# Where two plasma extraction fronts meet

A p-i-n diode has an undoped base filled with electrons and holes of equal, uniform density. Reverse current removes this plasma from both ends. The aim is to find the speed of each front and the point where the two fronts meet. At each **Predict** prompt, cover the text below it and write down your answer first.

## Premises and conventions

The problem is one-dimensional. The base occupies $0<x<W$, with the p⁺ anode at $x=0$ and the n⁺ cathode at $x=W$.

1. At $t=0$ the electron and hole densities both equal $n$ throughout the base.
2. The mobilities $\mu_n$ and $\mu_p$ are constant in the plasma. Carriers there move by drift, and diffusion is left out.
3. There is no recombination and no generation.
4. The anode sends no electrons into the base, and the cathode sends no holes into it.
5. The plasma stays neutral until the fronts meet.

The symbol $q$ is the positive elementary charge. Reverse current flows inside the diode from cathode to anode, so it points along $-x$. Let $J(t)>0$ be the magnitude of the conduction current density in the plasma. The field there also points along $-x$, and $E>0$ denotes its magnitude.

## Step 1: Split the current in the plasma

**Predict:** which way does each carrier move, and what share of the current does it carry?

Holes drift along the field, toward the anode, with speed $\mu_pE$. Electrons drift against it, toward the cathode, with speed $\mu_nE$. Their charges are opposite and so are their velocities, so both contribute current along $-x$:

$$J=qn\mu_nE+qn\mu_pE=qn(\mu_n+\mu_p)E .$$

Solving for the field gives

$$E=\frac{J}{qn(\mu_n+\mu_p)} .$$

The two parts of the current are therefore

$$J_n=qn\mu_nE=\frac{\mu_n}{\mu_n+\mu_p}J,\qquad
J_p=qn\mu_pE=\frac{\mu_p}{\mu_n+\mu_p}J .$$

**Predict:** does the density in the remaining plasma fall while the current flows?

It does not. The plasma is neutral and the base is undoped, so Gauss's law makes $E$ independent of position inside the plasma. With $n$ uniform, $J_n$ and $J_p$ are also independent of position. As many carriers enter any interior slice as leave it. Without recombination or generation, the density there stays at $n$. The plasma shrinks from its ends.

## Step 2: Find the anode front

Let $x_a(t)$ be the left edge of the plasma. Electrons move away from the anode, and the anode supplies no replacements. The region $0<x<x_a$ therefore contains no electrons, though holes still cross it on their way to the anode.

**Predict:** which carrier gives the simpler balance at this front?

Choose the electrons, because their density and flux both vanish behind the front. Take a fixed box from $x_1$ to $x_2$, with $x_1<x_a<x_2$. Per unit area it contains

$$N_e=n(x_2-x_a)$$

electrons. None enter at $x_1$, while $J_n/q$ leave per unit area and time at $x_2$. Conservation gives

$$-n\frac{dx_a}{dt}=-\frac{J_n}{q} .$$

With the current share from Step 1, the speed of the anode front is

$$v_a=\frac{dx_a}{dt}=\frac{J_n}{qn}
=\frac{J\mu_n}{qn(\mu_n+\mu_p)} .$$

This equals $\mu_nE$. The anode front is the trailing edge of the electron population, and it moves at the electron drift speed in the plasma.

## Step 3: Check the holes

The cleared region still contains holes. Let their density immediately behind the anode front be $p_s$, and let the magnitude of their current density there be $J_h$.

**Predict:** must $J_h$ equal $J$?

Shrink the box around the front. Holes enter from the plasma at the rate $J_p/q$ and leave toward the anode at the rate $J_h/q$, both per unit area. As the front advances, density $n$ is replaced by $p_s$, so

$$(p_s-n)v_a=\frac{J_p-J_h}{q} .$$

Since $qnv_a=J_n$ and $J_n+J_p=J$, this becomes

$$J_h=J-qp_sv_a .$$

For constant $J$, displacement current supplies the difference. Let $E_x$ be the field component along $+x$ and $\varepsilon$ the permittivity. There is no sheet charge at the front, so $E_x$ is continuous and equals the constant plasma value $-E$ there. Differentiating this value along the moving front gives

$$\frac{\partial E_x}{\partial t}+v_a\frac{\partial E_x}{\partial x}=0 ,$$

with both derivatives taken immediately behind the front. Gauss's law gives $\partial E_x/\partial x=qp_s/\varepsilon$ there. Hence

$$\varepsilon\frac{\partial E_x}{\partial t}=-qp_sv_a .$$

The total current along $+x$ behind the front is $-J_h-qp_sv_a=-J$. This equals the total current in the plasma, where the constant field produces no displacement current. The hole balance and the electron balance agree for any $p_s$.

## Step 4: Find the cathode front

Let $x_c(t)$ be the right edge of the plasma.

**Predict:** which carrier should you count now, and which mobility will appear in the numerator?

Count the holes. They move away from the cathode, which supplies no replacements, so $x_c<x<W$ contains no holes. A fixed box with $x_1<x_c<x_2$ holds $n(x_c-x_1)$ holes per unit area. They leave through $x_1$ at the rate $J_p/q$, and none enter at $x_2$:

$$n\frac{dx_c}{dt}=-\frac{J_p}{q} .$$

The cathode front moves toward the anode with speed

$$v_c=-\frac{dx_c}{dt}
=\frac{J\mu_p}{qn(\mu_n+\mu_p)} .$$

Dividing the two speeds gives $v_a/v_c=\mu_n/\mu_p$. The front at the anode carries the electron mobility because electrons drift away from that edge and the anode does not replace them.

## Step 5: Bring the fronts together

**Predict:** if the current changes with time, does the meeting point change?

Define the charge passed per unit area,

$$Q(t)=\int_0^t J(t')\,dt' .$$

Both fronts start at $t=0$, one at each end of the base. Integrating their speeds gives

$$x_a=\frac{\mu_n}{\mu_n+\mu_p}\frac{Q}{qn},\qquad
x_c=W-\frac{\mu_p}{\mu_n+\mu_p}\frac{Q}{qn} .$$

The width of the remaining plasma is

$$x_c-x_a=W-\frac{Q}{qn} .$$

It vanishes when $Q=qnW$, which is the electron charge per unit area, in magnitude, initially stored in the base. Substituting this charge into $x_a$ gives the meeting point, measured from the anode:

$$\boxed{x_m=W\frac{\mu_n}{\mu_n+\mu_p}}$$

Neither $J(t)$ nor $n$ remains in the result. Under the stated premises, a changing current can alter the meeting time but leaves the meeting point in place, provided that enough charge passes for the fronts to meet.

For constant $J$, setting $Q=Jt_m$ gives the meeting time

$$t_m=\frac{qnW}{J} .$$

With the mobility ratio $b=\mu_n/\mu_p$, the position becomes

$$x_m=\frac{b}{1+b}W .$$

## Numerical illustration: a model silicon diode

Take a model silicon diode with an assumed mobility ratio $b=$ 3 and an assumed plasma density of 5 × 10¹⁶ $\mathrm{cm^{-3}}$. The base width is 100 µm, and the constant reverse current density is 100 $\mathrm{A/cm^2}$.

**Predict:** will the fronts meet nearer the anode or the cathode?

The anode front is faster by the factor $b$, so it covers the larger part of the base. The formulas above give:

| Quantity | Value |
|---|---:|
| Anode front speed $v_a$ | 9360 cm/s |
| Cathode front speed $v_c$ | 3120 cm/s |
| Meeting time $t_m$ | 801 ns |
| Distance from anode $x_m$ | 75 µm |
| Distance from cathode $W-x_m$ | 25 µm |

In this model the fronts meet 75 µm from the anode, which is the fraction 0.750 of the base width.

Time $t$ runs along the horizontal axis of the plot, from the start of extraction to the meeting of the fronts, and the curves give the front positions $x_a$ and $x_c$ for $b=$ 3, a plasma density of 5 × 10¹⁶ $\mathrm{cm^{-3}}$, a base width of 100 µm and a constant current density of 100 $\mathrm{A/cm^2}$. The remaining plasma lies between the two lines, and its width shrinks steadily to zero. The steeper anode line covers most of the base, so the lines meet nearer the cathode.

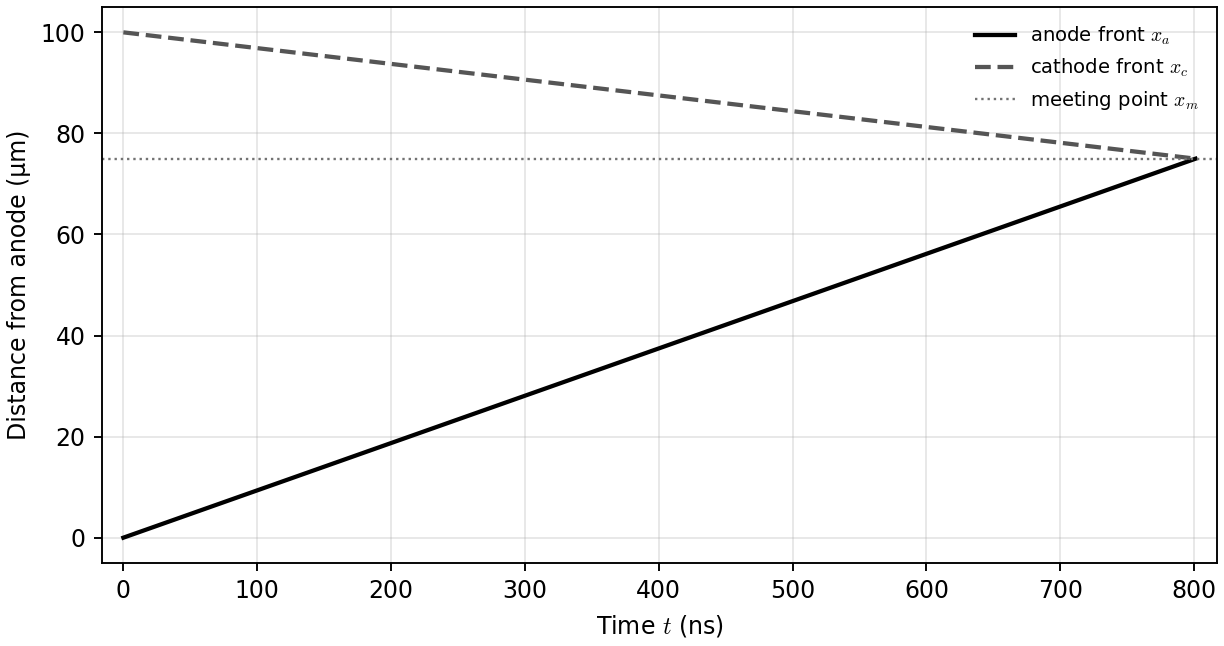

